# Scaling of the perturbation series and infrared divergence of the ring diagrams

## Conventions and the statements to be derived

I take $N$ electrons of mass $m$ in a periodic cube of volume $\Omega$ with a uniform neutralising background. The gas is three-dimensional, unpolarised and at zero temperature. With $e^2$ standing for the squared electron charge divided by $4\pi\varepsilon_0$,

$$H=\sum_i\frac{p_i^2}{2m}+\frac{1}{2\Omega}\sum_{\mathbf K\ne0}v_K\left(\rho_{\mathbf K}^\dagger\rho_{\mathbf K}-N\right),\qquad v_K=\frac{4\pi e^2}{K^2},\tag{1}$$

where $\rho_{\mathbf K}=\sum_j e^{-i\mathbf K\cdot\mathbf r_j}$. The background cancels the term $\mathbf K=0$.

The density $N/\Omega=k_F^3/3\pi^2$ defines $r_s$ through $\Omega/N=4\pi(r_sa_0)^3/3$, with $a_0=\hbar^2/me^2$. Hence $k_F=1/(\alpha r_sa_0)$, where $\alpha=(4/9\pi)^{1/3}$. With $\mathrm{Ry}=e^2/2a_0$, I introduce a coupling and an energy unit:

$$\lambda=\frac{4}{\pi k_Fa_0}=\frac{4\alpha r_s}{\pi},\qquad E_*=\frac{\hbar^2k_F^2}{m}=\frac{32}{\pi^2\lambda^2}\,\mathrm{Ry}.\tag{2}$$

Electron wave vectors $\mathbf k$ and the transfer $\mathbf q=\mathbf K/k_F$ are in units of $k_F$, and I abbreviate $z=q/2$. Excitation energies are in units of $E_*$. Let the two transfers $\pm\mathbf q$ together contribute $w(q)E_*$ to the total energy. Since $\sum_{\mathbf q}\to(3N/2)\int q^2dq$ in the thermodynamic limit, the energy per electron in rydbergs is

$$\mathcal E=\frac{E_*}{\mathrm{Ry}}\,\frac{1}{2N}\sum_{\mathbf q}w(q)=\frac{24}{\pi^2\lambda^2}\int q^2\,w(q)\,dq.\tag{3}$$

The unperturbed Hamiltonian is the kinetic energy, and order $n$ means the $n$-th power of the interaction. Orders 0 and 1 make up the Hartree–Fock energy of the Fermi sphere, so the correlation energy starts at $n=2$. The ring of order $n$ consists of $n$ interaction lines with the same transfer, joined into one closed chain by $n$ particle–hole bubbles. I take the thermodynamic limit at fixed $q>0$ and give the $q$ integral a lower limit $q_c$.

I want to derive three statements.

**First**, the term of order $n$ carries the factor $r_s^{n-2}$.

**Second**, the ring of order $n\ge2$ is

$$\mathcal E_n=(-1)^{n-1}\lambda^{n-2}\int_{q_c}^\infty C_n(q)\,\frac{dq}{q^{2n-3}},\tag{4}$$

where $C_n(q)$ is positive, bounded and independent of the density, with a limit $C_n(0)>0$. As $q_c\to0$ the ring therefore diverges, logarithmically for $n=2$ and as $q_c^{4-2n}$ for $n\ge3$.

**Third**, let $q_c=\kappa k_{TF}/k_F$, where $k_{TF}=k_F\sqrt\lambda$ is the Thomas–Fermi wave number and $\kappa>0$ is fixed. Then $\mathcal E_2$ goes as $\ln r_s$, and every higher ring is of order $r_s^0$:

$$\lim_{r_s\to0}\mathcal E_n=(-1)^{n-1}\,\frac{C_n(0)}{2n-4}\,\kappa^{4-2n},\qquad n\ge3.\tag{5}$$

## Route A: energy denominators and the phase space of pairs

### Rescaling the Hamiltonian

I put $\mathbf r_i=r_sa_0\,\mathbf y_i$. The cube then has volume $\Omega'=4\pi N/3$, and its wave vectors $\mathbf K'$ do not depend on $r_s$. Using $\hbar^2/2ma_0^2=\mathrm{Ry}$ and $e^2/a_0=2\,\mathrm{Ry}$, I get

$$\frac{H}{\mathrm{Ry}}=\frac{1}{r_s^2}\left(T+r_sV\right),$$

$$T=-\sum_i\nabla_{\mathbf y_i}^2,\qquad V=\frac{1}{2\Omega'}\sum_{\mathbf K'\ne0}\frac{8\pi}{K'^2}\sum_{i\ne j}e^{i\mathbf K'\cdot(\mathbf y_i-\mathbf y_j)}.$$

Neither $T$ nor $V$ contains $r_s$. I choose $N$ to fill a closed shell, so that the ground state of $T$ is nondegenerate. The Rayleigh–Schrödinger term of order $n$ has $n$ matrix elements of $r_sV$ and $n-1$ energy denominators of $T$. With the overall factor it is $r_s^{n-2}$ times a number independent of the density. This is the first statement.

### Counting the pairs

A pair of transfer $\mathbf q$ has a hole at $|\mathbf k|<1$ and a particle at $|\mathbf k+\mathbf q|>1$. Its energy is

$$\Delta=\mathbf k\cdot\mathbf q+\tfrac12q^2=qx,\qquad x=k_\parallel+z,$$

where $k_\parallel$ is the component along $\mathbf q$. At fixed $x$ the two conditions read

$$1-(x+z)^2<k_\perp^2<1-(x-z)^2,$$

which requires $x>0$. For $x+z<1$ the allowed transverse region is an annulus of area $4\pi zx=2\pi qx$. Otherwise it is a disc of area $\pi[1-(x-z)^2]$, or it is empty. Both cases are contained in

$$\int_{\text{pairs}}d^3k=2\pi q\int_0^\infty g_q(x)\,dx,\qquad g_q(x)=\max\left\{0,\ \min\left[x,\ \frac{1-(x-z)^2}{4z}\right]\right\}.\tag{6}$$

As $q\to0$ the weight tends to $g_0(x)$, which equals $x$ for $0<x<1$ and vanishes beyond. At small $q$, then, the number of pairs and their energies are both proportional to $q$.

A ring has one interaction matrix element $v_K/\Omega$ for each pair. I combine it with the sum over that pair's wave vector and spin:

$$\frac{v_K}{\Omega E_*}\,\frac{2\Omega k_F^3}{(2\pi)^3}\int_{\text{pairs}}d^3k=\frac{\lambda}{4\pi q^2}\int_{\text{pairs}}d^3k=\frac{\lambda}{2q}\int g_q(x)\,dx.\tag{7}$$

### Assembling the ring

By Goldstone's linked-cluster theorem, the energy shift of a nondegenerate state is the sum of the connected time-ordered diagrams, with the labels of different lines summed independently. A diagram has the sign $(-1)^{h+l}$, where $h$ counts hole lines and $l$ closed fermion loops. It also has a factor of minus the inverse excitation energy for each interval between successive interactions.

A ring has $h=l=n$ and $n-1$ intervals, so each of its time orderings has the sign $(-1)^{n-1}$. The orderings cannot cancel one another.

To count them, I place the $n$ interactions in time order and thread them into a directed closed loop, which can be done in $(n-1)!$ ways. The two ways of attaching the ends of each interaction cancel the factor $1/2$ in (1). Reversing the loop is equivalent to reversing $\mathbf q$, and the factor $1/2$ in (3) removes this double counting. Each directed loop thus enters $w$ with weight one.

In interval $j$ the excitation energy is $qD_j$, where $D_j$ is the sum of the $x$ values of the pairs present. With $n$ factors (7) and $n-1$ denominators,

$$w_n=(-1)^{n-1}\left(\frac{\lambda}{2q}\right)^n\frac{J_n(q)}{q^{n-1}},\qquad J_n(q)=\sum_{\text{loops}}\int\frac{\prod_{i=1}^n g_q(x_i)\,dx_i}{D_1\cdots D_{n-1}}.\tag{8}$$

The powers of $q$ in (3) are now $q^2$ from the measure, $q^{-2n}$ from the interactions, $q^n$ from the pair phase space and $q^{1-n}$ from the denominators. Their product is $q^{3-2n}$. This gives the form (4), with

$$C_n(q)=\frac{24}{\pi^2}\,\frac{J_n(q)}{2^n}.\tag{9}$$

### The coefficient is finite and does not vanish

The denominators can approach zero, so I still have to bound $J_n$. Any $\ell$ of the intervals divide the interactions into $\ell+1$ groups in time. A connected chain needs at least $\ell$ pairs to link these groups, and each such pair is present in one of the chosen intervals. By Hall's marriage theorem I can therefore assign to each interval a pair of its own that is present in it. Each $D_j$ is at least the $x$ of its assigned pair, so

$$0<J_n(q)\le(n-1)!\left[\int\frac{g_q(x)}{x}\,dx\right]^{n-1}\int g_q(x)\,dx.$$

Since $g_q\le x$ and $g_q$ vanishes for $x>1+z$, the right side is bounded on any finite range of $q$. For $z>1$ the weight is confined to $|x-z|<1$ and has the integral $1/(3z)$, so the bound falls as $q^{1-2n}$ at large $q$. Thus $C_n$ is bounded, and (4) converges at its upper end for every $n\ge2$.

The same assignment shows that $x_1\cdots x_n/(D_1\cdots D_{n-1})$ is bounded on a finite range of the $x_i$. At small $q$, the ratios $g_q/x$ and $g_0/x$ lie between 0 and 1 and differ on an interval of length $q$. Hence $J_n(q)=J_n(0)+O(q)$. The limit $J_n(0)$ is the integral of a positive function, which completes the second statement.

For $n=2$, two pairs are created and then destroyed. Using the symmetry in $x$ and $y$ and putting $y=tx$, I find

$$J_2(0)=\int_0^1\!\!\int_0^1\frac{xy\,dx\,dy}{x+y}=2\int_0^1x^2dx\int_0^1\frac{t\,dt}{1+t}=\frac23(1-\ln2),$$

so $C_2(0)=4(1-\ln2)/\pi^2$. For $n=3$, the middle interaction replaces either of the two pairs, and the other pair appears in both denominators. Since $\int_0^1y\,dy/(x+y)=1-x\ln(1+1/x)$,

$$J_3(0)=2\int_0^1x\left[1-x\ln\left(1+\frac1x\right)\right]^2dx.\tag{10}$$

This integral is 0.178, and (9) turns it into a coefficient $C_3(0)$ of 0.05396.

### Cutting off at the screening wave number

In Thomas–Fermi theory a weak static potential energy $\delta U$ changes the density by $-(3N/2\Omega E_F)\,\delta U$, with $E_F=E_*/2$. Poisson's equation then replaces $v_K$ by $4\pi e^2/(K^2+k_{TF}^2)$, where

$$k_{TF}^2=4\pi e^2\,\frac{3N}{2\Omega E_F}=\frac{4k_F}{\pi a_0}=\lambda k_F^2.$$

The screened interaction stays finite as $q\to0$ and departs from the bare one on the scale $q\sim\sqrt\lambda\propto r_s^{1/2}$. As the premise of this route, I represent screening by the cutoff $q_c=\kappa\sqrt\lambda$. The substitution $q=s\sqrt\lambda$ in (4) produces a factor $\lambda^{2-n}$, which cancels the prefactor:

$$\mathcal E_n=(-1)^{n-1}\int_\kappa^\infty C_n(s\sqrt\lambda)\,\frac{ds}{s^{2n-3}}.\tag{11}$$

For $n\ge3$ the power of $s$ is integrable and $C_n$ is bounded. Dominated convergence lets me replace $C_n(s\sqrt\lambda)$ by $C_n(0)$ as $\lambda\to0$, and the remaining integral gives (5).

For $n=2$ I use $C_2(q)=C_2(0)+O(q)$ in (4) and obtain

$$\mathcal E_2=C_2(0)\ln q_c+O(1)=\frac{2}{\pi^2}(1-\ln2)\ln r_s+O(1).\tag{12}$$

The coefficient of $\ln r_s$ is 0.0622 Ry and does not depend on $\kappa$. This completes the third statement.

## Route B: density response and integration over the coupling

### Dimensional analysis

In the thermodynamic limit the energy per electron is a function of $\hbar^2/m$, $e^2$ and $k_F$. These supply one energy, $E_*$, and one independent dimensionless combination, $me^2/\hbar^2k_F=\pi\lambda/4$. The energy therefore has the form $E_*f(\lambda)$. As $\lambda$ is linear in $e^2$, the term of order $n$ in the interaction is proportional to $E_*\lambda^n$, and by (2) to $r_s^{n-2}$. A fixed dimensionless cutoff $q_c$ leaves this argument intact. This is the first statement.

### The energy as a frequency integral

I multiply the interaction in (1) by $\eta$, with $0\le\eta\le1$, and assume a homogeneous ground state $|0\rangle$ that evolves continuously with $\eta$. Let $|\nu\rangle$ be the excited states at that coupling and $\Delta_\nu$ their excitation energies. I define

$$Q_\eta(q,\omega)=\frac{v_K}{\Omega E_*}\sum_\nu\left|\langle\nu|\rho_{\mathbf K}|0\rangle\right|^2\frac{2\Delta_\nu}{\Delta_\nu^2+\omega^2}.$$

This is $-v_K$ times the density response function at the imaginary frequency $i\omega E_*/\hbar$. The last fraction integrates to $\pi$ over $0<\omega<\infty$, so

$$\frac1\pi\int_0^\infty Q_\eta\,d\omega=\frac{v_K}{\Omega E_*}\langle\rho_{\mathbf K}^\dagger\rho_{\mathbf K}\rangle_\eta.$$

By the Hellmann–Feynman theorem, the derivative of the energy with respect to $\eta$ is the expectation value of the interaction in (1). I integrate over $\eta$ and subtract the first-order term, which is that expectation value at $\eta=0$. The correlation part is

$$w(q)=\frac1\pi\int_0^1d\eta\int_0^\infty\left(Q_\eta-Q_0\right)d\omega.$$

To select the rings, I let the electrons respond as free particles to the sum of the applied potential and the induced Hartree potential. This random-phase approximation reads $Q_\eta=Q_0-\eta Q_0Q_\eta$, and its iteration generates the chains of bubbles. With $Q_\eta=Q_0/(1+\eta Q_0)$ the $\eta$ integral gives

$$w(q)=\frac1\pi\int_0^\infty\left[\ln(1+Q_0)-Q_0\right]d\omega.\tag{13}$$

The term in $Q_0^n$ is the ring of order $n$.

### The free response

At $\eta=0$ the density operator lifts one electron from $|\mathbf k|<1$ to $|\mathbf k+\mathbf q|>1$, at the cost $\Delta=\mathbf k\cdot\mathbf q+q^2/2$. Summing over spin and using (2),

$$Q_0=\frac{\lambda}{q^2}\,L,\qquad L=\frac{1}{4\pi}\int_{\text{pairs}}d^3k\,\frac{2\Delta}{\Delta^2+\omega^2}.\tag{14}$$

The map $\mathbf k\to-\mathbf k-\mathbf q$ takes the region in which both states are occupied onto itself and reverses the sign of $\Delta$. That region adds nothing to the integral of an odd function of $\Delta$, so I may integrate over the whole Fermi sphere. I put $\omega=qu$, slice the sphere at $k_\parallel=t$, and integrate by parts:

$$L(q,u)=\frac{1}{4z}\int_{-1}^1\frac{(1-t^2)(t+z)}{(t+z)^2+u^2}\,dt=\frac{1}{4z}\int_{-1}^1t\ln\left[(t+z)^2+u^2\right]dt.$$

The result is the Lindhard function,

$$L=\frac12+\frac{1-z^2+u^2}{8z}\ln\frac{(1+z)^2+u^2}{(1-z)^2+u^2}-\frac u2\left[\arctan\frac{1+z}{u}+\arctan\frac{1-z}{u}\right].\tag{15}$$

For $q\to0$ at fixed $u>0$, I expand the logarithm under the integral in $z$. The zeroth-order term is odd in $t$ and drops out, and the first-order term leaves

$$L(0,u)=R(u)=\int_0^1\frac{t^2\,dt}{t^2+u^2}=1-u\arctan\frac1u.$$

I also need a bound that holds for all $q$. In (14) every $\Delta$ is positive, so $L$ is positive and decreases with $u$. Replacing the denominator by $\omega^2$ and using $\int\Delta\,d^3k=2\pi q^2/3$ gives $L\le1/(3u^2)$. At $u=0$, expanding (15) gives

$$L(q,0)=1-\sum_{j=1}^\infty\frac{z^{2j}}{4j^2-1}\quad(z\le1),\qquad L(q,0)=\sum_{j=1}^\infty\frac{z^{-2j}}{4j^2-1}\quad(z\ge1).$$

So $L(q,0)$ decreases from 1 to 0 and falls as $q^{-2}$ at large $q$. Together these results give

$$0<L(q,u)\le M(u)=\min\left(1,\frac{1}{3u^2}\right),\tag{16}$$

and $M$ is integrable.

### Expanding in rings

The term of order $n$ in the logarithm of (13) is $(-1)^{n-1}Q_0^n/n$. In (3) the measure gives $q^2$, the frequency element $d\omega=q\,du$ gives $q$, and $Q_0^n$ gives $\lambda^nq^{-2n}$. I arrive at (4), now with

$$C_n(q)=\frac{24}{n\pi^3}\int_0^\infty L(q,u)^n\,du.\tag{17}$$

By (16) this coefficient is positive and bounded. It is at most a constant times $L(q,0)^{n-1}$, so (4) converges at large $q$ for $n\ge2$. By dominated convergence,

$$C_n(0)=\frac{24\,I_n}{n\pi^3}>0,\qquad I_n=\int_0^\infty R(u)^n\,du.\tag{18}$$

This is the second statement.

For $n=2$ I insert the integral form of $R$ twice and use $\int_0^\infty du/[(x^2+u^2)(y^2+u^2)]=\pi/[2xy(x+y)]$. Then

$$I_2=\frac\pi2\int_0^1\!\!\int_0^1\frac{xy\,dx\,dy}{x+y}=\frac\pi3(1-\ln2),$$

and again $C_2(0)=4(1-\ln2)/\pi^2$. For $n=3$, (18) gives a coefficient of 0.05396, the value found from (10).

### The cutoff follows from the sum

At fixed $q$ the largest value of $Q_0$ is $\lambda L(q,0)/q^2$, which decreases with $q$. It equals one at the single root $q_*$ of

$$q_*^2=\lambda L(q_*,0).\tag{19}$$

For $q\ge q_*$ the terms of the expansion of (13) alternate and decrease to zero, so the series converges. For $q<q_*$, $Q_0$ exceeds one on a finite range of $u$, and the terms grow without bound. Since $L(q,0)\to1$ at small $q$, the ratio $q_*/\sqrt\lambda$ tends to one as $r_s\to0$. The boundary of convergence is thus the Thomas–Fermi wave number.

With $q_c=\kappa\sqrt\lambda$ on this scale and $n\ge3$, the boundedness and continuity of (17) make the integral in (4) asymptotic to $C_n(0)q_c^{4-2n}/(2n-4)$. Multiplying by $\lambda^{n-2}$ gives (5). For $n=2$ the ratio $\mathcal E_2/\ln q_c$ tends to $C_2(0)$, which gives the logarithm of (12). This is the third statement.

The unexpanded expression needs no cutoff. With $q=s\sqrt\lambda$ and $L=L(s\sqrt\lambda,u)$, equations (3) and (13) become

$$\mathcal E_{\text{ring}}=\frac{24}{\pi^3}\int_0^\infty du\int_0^\infty s^3\left[\ln\left(1+\frac{L}{s^2}\right)-\frac{L}{s^2}\right]ds.$$

The integrand is at most $sM(u)$ in magnitude, so the infrared divergence is gone. I now subtract $\mathcal E_2$, cut off at $s=\kappa$. For $s>\kappa$ the remaining integrand is at most $M^3/3s^3$, so dominated convergence allows $L\to R$ in the difference. The integral over $s$ up to $s^2=Y$ is

$$\int_0^{\sqrt Y}s^3\left[\ln\left(1+\frac{R}{s^2}\right)-\frac{R}{s^2}\right]ds=\frac14\left[Y^2\ln\left(1+\frac RY\right)-RY-R^2\ln\left(1+\frac YR\right)\right].$$

At large $Y$ this approaches $-\tfrac14R^2[\ln(Y/R)+\tfrac12]$, while the subtracted term is $-\tfrac14R^2\ln(Y/\kappa^2)$. The dependence on $Y$ cancels:

$$\lim_{r_s\to0}\left(\mathcal E_{\text{ring}}-\mathcal E_2\right)=\frac{6}{\pi^3}\int_0^\infty R^2\left[\ln\frac{R}{\kappa^2}-\frac12\right]du.\tag{20}$$

The full ring sum thus differs from the cut-off second-order ring by a term of order $r_s^0$. That term vanishes for $\kappa=\kappa_0$, where

$$\ln\kappa_0^2=\frac{1}{I_2}\int_0^\infty R^2\ln R\,du-\frac12.$$

In the high-density limit, summing all rings is therefore equivalent to cutting off the second-order ring at 0.591 times $k_{TF}$.

The sum of all rings turns over near the equivalent cutoff $\kappa_0$ and vanishes linearly as $s\to0$, while each single ring diverges as $s^{3-2n}$. The curves show the magnitude of the integrand $s^3[\ln(1+L/s^2)-L/s^2]$ and of its terms $n=2$, 3 and 4, at $u=0$ and in the limit $r_s\to0$, where $L=1$. Well above the boundary of convergence $q_*$, which lies at $s=1$, the sum approaches the second-order ring.

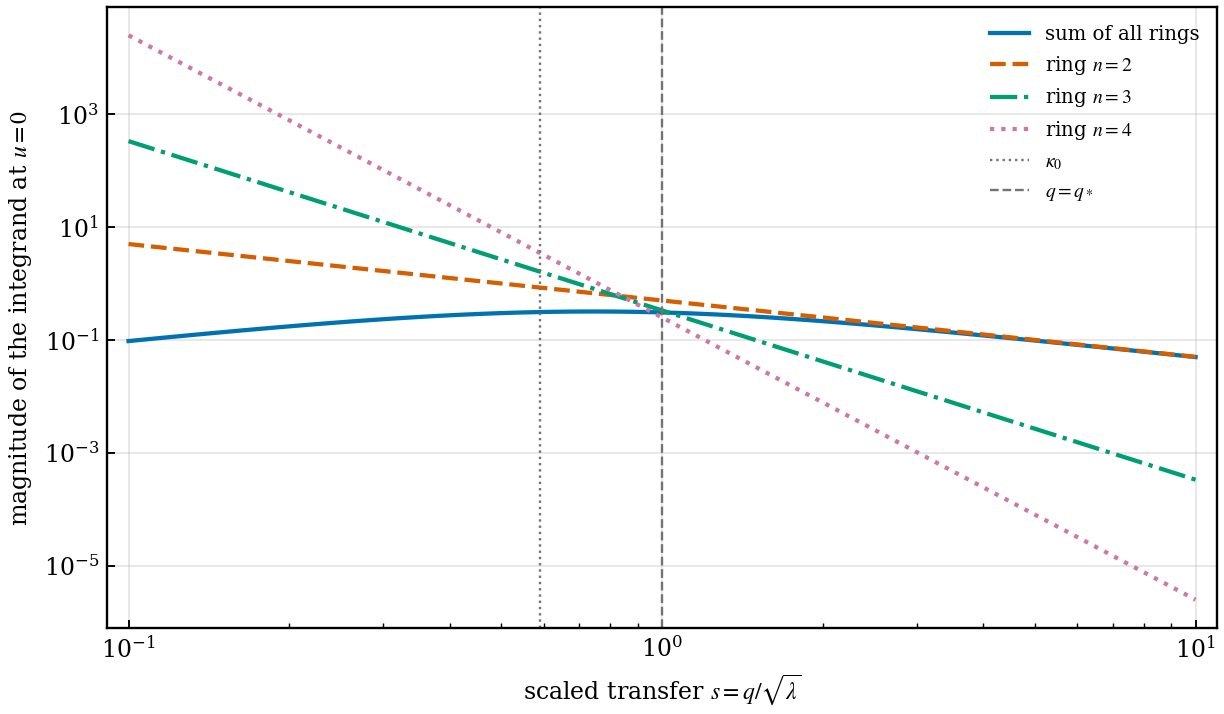

## The two coefficients agree at every order

Inserting (6) into (14) gives $2L=\int g_q(x)\,2x\,dx/(x^2+u^2)$. This is the Fourier transform of $G(\tau)=\int g_q(x)e^{-x|\tau|}dx$. By the convolution theorem,

$$\frac{2^n}{\pi}\int_0^\infty L^n\,du=\int d\tau_2\cdots d\tau_n\,G(\tau_1-\tau_2)\,G(\tau_2-\tau_3)\cdots G(\tau_n-\tau_1).$$

I split the right side into the $n!$ orderings of the times. Integration over the length of interval $j$ gives $1/D_j$, and each directed loop occurs $n$ times. The right side is therefore $nJ_n(q)$, which makes (9) and (17) equal.

## Numbers for a model metal

As a model of an aluminium line I take the gas (1) with an assumed $r_s$ of 2.07; the values that follow belong to this model. The coupling $\lambda$ is 1.37, $k_F$ is 17.5 nm⁻¹ and $k_{TF}$ is 20.5 nm⁻¹. The cutoff $q_c$ for $\kappa=1$ is 1.17, and the root $q_*$ of (19) is 1.11.

In the table, the two middle columns follow from (18) and (5) and do not depend on the density. The last column follows from (17) at the model's density.

| $n$ | $C_n(0)$ | Limit (5) for $\kappa=1$, in Ry | $C_n(\sqrt\lambda)/C_n(0)$ |
|---|---|---|---|
| 2 | 0.124 | none (logarithmic) | 0.734 |
| 3 | 0.0540 | 0.0270 | 0.626 |
| 4 | 0.0302 | −0.00755 | 0.540 |
| 5 | 0.0193 | 0.00322 | 0.469 |

The condition $k_{TF}<k_F$ requires $r_s<\pi/4\alpha$, that is, $r_s$ below 1.51, and the model does not meet it. Its $q_*$ exceeds one, so its ring series diverges at every transfer up to $k_F$. The entries of the last column are below one: the coefficients have already fallen at the lower end of the integral (4), whereas the limit (5) uses $C_n(0)$ throughout.

## What each route assumes

**Both routes** use the Hamiltonian (1) in three dimensions, an unpolarised Fermi sphere at zero temperature, and free-electron energies in the bubbles. Both take the thermodynamic limit before $q_c\to0$. The factor $r_s^{n-2}$ applies to every diagram of order $n$. Equations (4), (5), (12) and (20) concern the rings, and the last three are statements about $r_s\to0$, with $n$ and $\kappa$ fixed.

**Route A** assumes a nondegenerate unperturbed state and uses the linked-cluster expansion term by term, without requiring the series to converge. The divergence follows from the $q^{-2}$ interaction, the pair phase space (6) and the common sign of the time orderings. The cutoff is an added premise, with its scale taken from Thomas–Fermi screening. The order $r_s^0$ and the coefficient of $\ln r_s$ hold for any fixed $\kappa$, but the values (5) depend on $\kappa$, which this route leaves undetermined.

**Route B** assumes a homogeneous ground state that evolves continuously with the coupling, so that the Hellmann–Feynman theorem can be integrated. It selects the rings through the equation $Q_\eta=Q_0-\eta Q_0Q_\eta$. It also takes the solution of that equation to define the ring sum for $q<q_*$, where the expansion diverges. On these premises the screening scale is a result: it appears as the boundary of convergence (19), and (20) fixes the equivalent cutoff at $\kappa_0k_{TF}$.